# Appendix: Laminar natural convection on an isothermal vertical plate by the Squire–Eckert integral method

## 1. Statement of the result

A vertical plate of height $L$ is held at the uniform temperature $T_w$ in a still fluid at $T_\infty<T_w$. The coordinate $x$ runs upward from the lower edge, where the layer of rising fluid starts, and $y$ runs from the plate into the fluid. With $\Delta T=T_w-T_\infty$, define

$$
\mathrm{Gr}_x=\frac{g\beta\,\Delta T\,x^3}{\nu^2},\qquad
\mathrm{Pr}=\frac{\nu}{\alpha},\qquad
\mathrm{Nu}_x=\frac{h_x x}{k}.
$$

Here $g$ is the acceleration of gravity, $\beta$ the thermal expansion coefficient, $\nu$ the kinematic viscosity, $\alpha$ the thermal diffusivity, $k$ the thermal conductivity and $h_x$ the local heat transfer coefficient, which is the wall heat flux divided by $\Delta T$. The premises of Sections 2 to 4 give

$$
\mathrm{Nu}_x=\left[\frac{\mathrm{Pr}^2\,\mathrm{Gr}_x}{15\left(\mathrm{Pr}+\tfrac{20}{21}\right)}\right]^{1/4}
=0.508\;\mathrm{Pr}^{1/2}\left(0.952+\mathrm{Pr}\right)^{-1/4}\mathrm{Gr}_x^{1/4},
$$

and the coefficient averaged over the plate is $\bar h=\tfrac43 h_L$, where $h_L$ is the local coefficient at the upper edge.

## 2. Premises and boundary-layer equations

The flow is steady, laminar and two-dimensional, with velocity components $u$ along $x$ and $v$ along $y$. The following premises are used.

1. The properties $\nu$, $\alpha$, $k$ and $\beta$ are constant. The density has the constant value $\rho_0$ except in the weight of the fluid, where $\rho_\infty-\rho=\rho_0\beta(T-T_\infty)$ (Boussinesq approximation).
2. The layer is thin compared with $x$. Second derivatives along $x$ are dropped against those along $y$, and the pressure at each height equals that of the still fluid outside, so $dp/dx=-\rho_\infty g$.
3. Viscous heating and pressure work are dropped from the energy equation.

The pressure gradient and the weight together exert the upward force $-dp/dx-\rho g=(\rho_\infty-\rho)g$ per volume. Division by $\rho_0$ turns this into $g\beta(T-T_\infty)$. With the scaled temperature $\theta=(T-T_\infty)/\Delta T$ and the abbreviation

$$
G=g\beta\,\Delta T,
$$

the equations for mass, momentum and energy are

$$
\frac{\partial u}{\partial x}+\frac{\partial v}{\partial y}=0, \tag{1}
$$

$$
u\frac{\partial u}{\partial x}+v\frac{\partial u}{\partial y}=G\theta+\nu\frac{\partial^2u}{\partial y^2}, \tag{2}
$$

$$
u\frac{\partial\theta}{\partial x}+v\frac{\partial\theta}{\partial y}=\alpha\frac{\partial^2\theta}{\partial y^2}. \tag{3}
$$

At the wall, $u=v=0$ and $\theta=1$.

## 3. Integral balances

The integral method assigns the layer a finite thickness $\delta(x)$, the same for velocity and temperature. This common thickness is a premise. At the outer edge the fluid is at rest in the $x$ direction and at the outside temperature, and both profiles join the outside smoothly:

$$
u=0,\quad \frac{\partial u}{\partial y}=0,\quad \theta=0,\quad \frac{\partial\theta}{\partial y}=0
\qquad\text{at } y=\delta. \tag{4}
$$

**Momentum.** Adding $u$ times equation (1) to the left side of equation (2) changes nothing in value and gives

$$
\frac{\partial(u^2)}{\partial x}+\frac{\partial(uv)}{\partial y}=G\theta+\nu\frac{\partial^2u}{\partial y^2}.
$$

Integrate from $y=0$ to $y=\delta$. By the Leibniz rule,

$$
\int_0^\delta\frac{\partial(u^2)}{\partial x}\,dy
=\frac{d}{dx}\int_0^\delta u^2\,dy-u^2\big|_{y=\delta}\,\frac{d\delta}{dx}
=\frac{d}{dx}\int_0^\delta u^2\,dy,
$$

since $u$ vanishes at $y=\delta$. The term in $uv$ integrates to the difference of $uv$ between the two limits. It is zero at both, because $u=0$ there. The inflow velocity $v$ at the outer edge therefore drops out without having to be known. The viscous term integrates to $-\nu\,\partial u/\partial y$ at the wall, because the slope vanishes at the outer edge. Hence

$$
\frac{d}{dx}\int_0^\delta u^2\,dy=G\int_0^\delta\theta\,dy-\nu\left.\frac{\partial u}{\partial y}\right|_{y=0}. \tag{5}
$$

**Energy.** Adding $\theta$ times equation (1) to the left side of equation (3) gives

$$
\frac{\partial(u\theta)}{\partial x}+\frac{\partial(v\theta)}{\partial y}=\alpha\frac{\partial^2\theta}{\partial y^2}.
$$

Integrate over the same interval. The Leibniz boundary term contains $u\theta$ at $y=\delta$ and vanishes. The product $v\theta$ vanishes at the wall because $v=0$ and at the outer edge because $\theta=0$. The result is

$$
\frac{d}{dx}\int_0^\delta u\theta\,dy=-\alpha\left.\frac{\partial\theta}{\partial y}\right|_{y=0}. \tag{6}
$$

## 4. Profiles and their integrals

Let $\eta=y/\delta$. The temperature profile is taken as a quadratic in $\eta$. The conditions $\theta=0$ and $\partial\theta/\partial y=0$ at $\eta=1$ make $\eta=1$ a double root, and $\theta=1$ at the wall fixes the factor:

$$
\theta=(1-\eta)^2. \tag{7}
$$

The velocity profile is taken as a cubic. It has a double root at $\eta=1$ by condition (4) and a simple root at $\eta=0$ because the fluid does not slip at the wall. One amplitude $U(x)$ remains free:

$$
u=U(x)\,\eta(1-\eta)^2. \tag{8}
$$

Its derivative with respect to $\eta$ is $U(1-\eta)(1-3\eta)$. The largest velocity is therefore reached at $\eta=\tfrac13$ and equals $\tfrac{4}{27}U$.

The integrals in the balances follow from $\int_0^1\eta^p(1-\eta)^q\,d\eta=p!\,q!/(p+q+1)!$ for non-negative integers $p$ and $q$:

$$
\int_0^\delta u^2\,dy=U^2\delta\int_0^1\eta^2(1-\eta)^4\,d\eta=\frac{U^2\delta}{105},
$$

$$
\int_0^\delta u\theta\,dy=U\delta\int_0^1\eta(1-\eta)^4\,d\eta=\frac{U\delta}{30},
\qquad
\int_0^\delta\theta\,dy=\delta\int_0^1(1-\eta)^2\,d\eta=\frac{\delta}{3}.
$$

The wall slopes are

$$
\left.\frac{\partial u}{\partial y}\right|_{y=0}=\frac{U}{\delta},
\qquad
\left.\frac{\partial\theta}{\partial y}\right|_{y=0}=-\frac{2}{\delta}.
$$

Equations (5) and (6) become two ordinary differential equations for $U$ and $\delta$:

$$
\frac{1}{105}\frac{d}{dx}\left(U^2\delta\right)=\frac{G\delta}{3}-\frac{\nu U}{\delta}, \tag{9}
$$

$$
\frac{1}{30}\frac{d}{dx}\left(U\delta\right)=\frac{2\alpha}{\delta}. \tag{10}
$$

## 5. Power-law solution

The solution is sought in the form

$$
U=A\,x^m,\qquad \delta=B\,x^n,\qquad A,B>0.
$$

**Exponents.** Equation (10) reads

$$
\frac{(m+n)AB}{30}\,x^{m+n-1}=\frac{2\alpha}{B}\,x^{-n}.
$$

It can hold over an interval of $x$ only if the powers agree, so $m=1-2n$. With this relation, the inertia term and the friction term in equation (9) both vary as $x^{1-3n}$. Collected on one side, they give

$$
\left[\frac{(2-3n)A^2B}{105}+\frac{\nu A}{B}\right]x^{1-3n}=\frac{GB}{3}\,x^n.
$$

The right side is not zero, so its power must match that on the left: $n=1-3n$. Therefore

$$
n=\tfrac14,\qquad m=\tfrac12.
$$

Both $U$ and $\delta$ vanish at the lower edge.

**Coefficients.** Since $m+n=\tfrac34$, equation (10) gives $AB/40=2\alpha/B$, or

$$
AB^2=80\,\alpha. \tag{11}
$$

Since $2m+n=\tfrac54$, equation (9) gives

$$
\frac{A^2B}{84}+\frac{\nu A}{B}=\frac{GB}{3}. \tag{12}
$$

Multiply equation (12) by $3B^3/G$ and use equation (11) in the forms $A^2B^4=(80\alpha)^2$ and $AB^2=80\alpha$:

$$
B^4=\frac{3}{G}\left[\frac{(80\alpha)^2}{84}+80\,\alpha\nu\right]
=\frac{240\,\alpha}{G}\left(\nu+\frac{20}{21}\alpha\right). \tag{13}
$$

The positive root $B$ is unique, and equation (11) then fixes $A$. There is thus one solution of the assumed form.

**Thickness and velocity.** Divide $\delta^4=B^4x$ by $x^4$ and substitute $\alpha=\nu/\mathrm{Pr}$ and $G=\nu^2\mathrm{Gr}_x/x^3$:

$$
\left(\frac{\delta}{x}\right)^4=\frac{240\left(\mathrm{Pr}+\tfrac{20}{21}\right)}{\mathrm{Pr}^2\,\mathrm{Gr}_x}. \tag{14}
$$

From equation (11), $U=80\,\alpha x/\delta^2$. Squaring this and inserting equation (13) gives

$$
U=\left[\frac{80\,G\,x}{3\left(\mathrm{Pr}+\tfrac{20}{21}\right)}\right]^{1/2}. \tag{15}
$$

## 6. Local and average heat transfer

Fourier's law at the wall gives the heat flux $-k\,\Delta T\,\partial\theta/\partial y=2k\,\Delta T/\delta$. Hence $h_x=2k/\delta$ and $\mathrm{Nu}_x=2x/\delta$. With equation (14), and because $2^4/240=1/15$,

$$
\mathrm{Nu}_x=\left[\frac{\mathrm{Pr}^2\,\mathrm{Gr}_x}{15\left(\mathrm{Pr}+\tfrac{20}{21}\right)}\right]^{1/4}. \tag{16}
$$

The prefactor in the decimal form is $15^{-1/4}=0.508$, and the constant beside $\mathrm{Pr}$ is $20/21=0.952$.

Since $\delta\propto x^{1/4}$, the local coefficient is $h_x=h_L(x/L)^{-1/4}$. It grows without bound toward the lower edge, but its integral is finite:

$$
\bar h=\frac1L\int_0^L h_x\,dx=h_L\int_0^1 s^{-1/4}\,ds=\frac43\,h_L. \tag{17}
$$

The average Nusselt number is defined by $\overline{\mathrm{Nu}}_L=\bar hL/k$, so it equals $\tfrac43\mathrm{Nu}_L$. The factor belongs to the average of $h_x$. The number $\mathrm{Nu}_x$ itself varies as $x^{3/4}$, and its mean over the height would be $\tfrac47\mathrm{Nu}_L$.

The energy balance gives the factor a second time. Integrating equation (10) from the lower edge, where $U\delta=0$, shows that

$$
\int_0^L\frac{2\alpha}{\delta}\,dx=\frac{U\delta}{30}\bigg|_{x=L}=\frac{80\,\alpha L}{30\,\delta(L)}=\frac43\cdot\frac{2\alpha L}{\delta(L)}.
$$

The left side is $\alpha\bar hL/k$ and the last expression is $\tfrac43\alpha h_LL/k$. The heat released by the whole plate is thus the heat carried through the upper end of the layer.

## 7. Consequences

**Inertia and friction.** The ratio of the two terms on the left of equation (12) is

$$
\frac{A^2B/84}{\nu A/B}=\frac{AB^2}{84\,\nu}=\frac{20}{21\,\mathrm{Pr}}.
$$

This identifies the two parts of the factor $\mathrm{Pr}+\tfrac{20}{21}$: the first comes from wall friction, the second from the acceleration of the fluid. Inertia takes up the fraction $\tfrac{20}{21}/(\mathrm{Pr}+\tfrac{20}{21})$ of the buoyancy force.

**Limits in the Prandtl number.** With the Rayleigh number $\mathrm{Ra}_x=\mathrm{Gr}_x\mathrm{Pr}$, equation (16) has the limiting forms

$$
\mathrm{Nu}_x\to\left(\frac{\mathrm{Ra}_x}{15}\right)^{1/4}\ (\mathrm{Pr}\to\infty),
\qquad
\mathrm{Nu}_x\to\left(\frac{7\,\mathrm{Pr}\,\mathrm{Ra}_x}{100}\right)^{1/4}\ (\mathrm{Pr}\to0).
$$

These are limits of the integral model, with its common thickness $\delta$ retained.

The Prandtl number is varied in the plot of $\mathrm{Nu}_x/\mathrm{Ra}_x^{1/4}$, which in this model depends on no other parameter; equation (16) is shown with its two limiting forms. The limiting lines cross at $\mathrm{Pr}$ = 0.952, where the full result is 0.841 times their common value. It lies below both lines throughout and approaches one of them on each side.

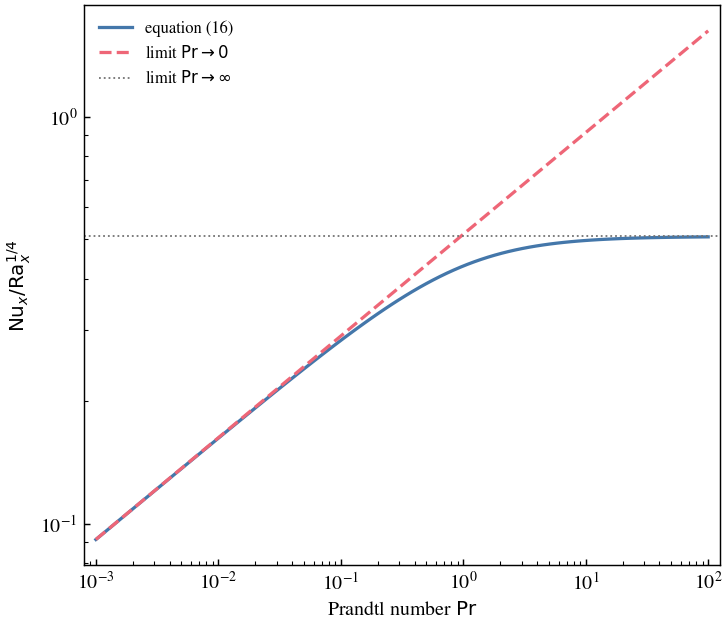

**Momentum at the wall.** Equation (2) at $y=0$ requires $-\nu\,\partial^2u/\partial y^2=G$. The cubic profile has $\partial^2u/\partial y^2=-4U/\delta^2$ there, so the solution gives

$$
\frac{-\nu\,\partial^2u/\partial y^2}{G}\bigg|_{y=0}=\frac{4\nu U}{G\delta^2}=\frac{4\,\mathrm{Pr}}{3\left(\mathrm{Pr}+\tfrac{20}{21}\right)}.
$$

This ratio equals 1 at $\mathrm{Pr}=\tfrac{20}{7}$ and at no other positive value. The integral solution satisfies the momentum balance across the whole layer, but at other Prandtl numbers it does not satisfy the differential equation at the wall.

**Scaling.** For fixed fluid properties, $\bar h$ varies as $(\Delta T/L)^{1/4}$, and the mean heat flux $\bar h\,\Delta T$ varies as $\Delta T^{5/4}L^{-1/4}$.

## 8. Numerical illustration: a vertical circuit board

A smooth vertical board of height 150 mm has the uniform surface temperature 70 °C and stands in still air at 25 °C. The air is represented by a model gas with the assumed properties $\nu$ = 18 mm²/s, $k$ = 0.028 W/(m K) and $\mathrm{Pr}$ = 0.7. The results below are those of this model. They cover convection from one face, with the flow taken as laminar and $g$ = 9.81 m/s².

For an ideal gas at constant pressure $\rho\propto1/T$, so $\beta=-(1/\rho)(\partial\rho/\partial T)_p=1/T$. It is evaluated at the mean of the board and air temperatures, 320.65 K, which gives $\beta$ = 0.00312 K⁻¹. With $\Delta T$ = 45 K, the Grashof number at the upper edge is

$\mathrm{Gr}_L$ = 1.43 × 10⁷.

Equation (16) then gives $\mathrm{Nu}_L$ = 23.1. The other quantities follow from equations (14), (15) and (17):

| Quantity | Value |
|---|---|
| Layer thickness at the upper edge, $\delta(L)=2L/\mathrm{Nu}_L$ | 13.0 mm |
| Largest velocity at the upper edge, $\tfrac{4}{27}U(L)$ | 0.270 m/s |
| Local coefficient at the upper edge, $h_L=k\,\mathrm{Nu}_L/L$ | 4.31 W/(m² K) |
| Average coefficient, $\bar h=\tfrac43h_L$ | 5.74 W/(m² K) |
| Mean convective heat flux, $\bar h\,\Delta T$ | 258 W/m² |
| Convective heat per board width, $\bar hL\,\Delta T$ | 38.8 W/m |

The layer thickness at the upper edge is less than a tenth of the board height. One face of the board therefore gives off 258 W/m² by natural convection in this model, with an average coefficient of 5.74 W/(m² K).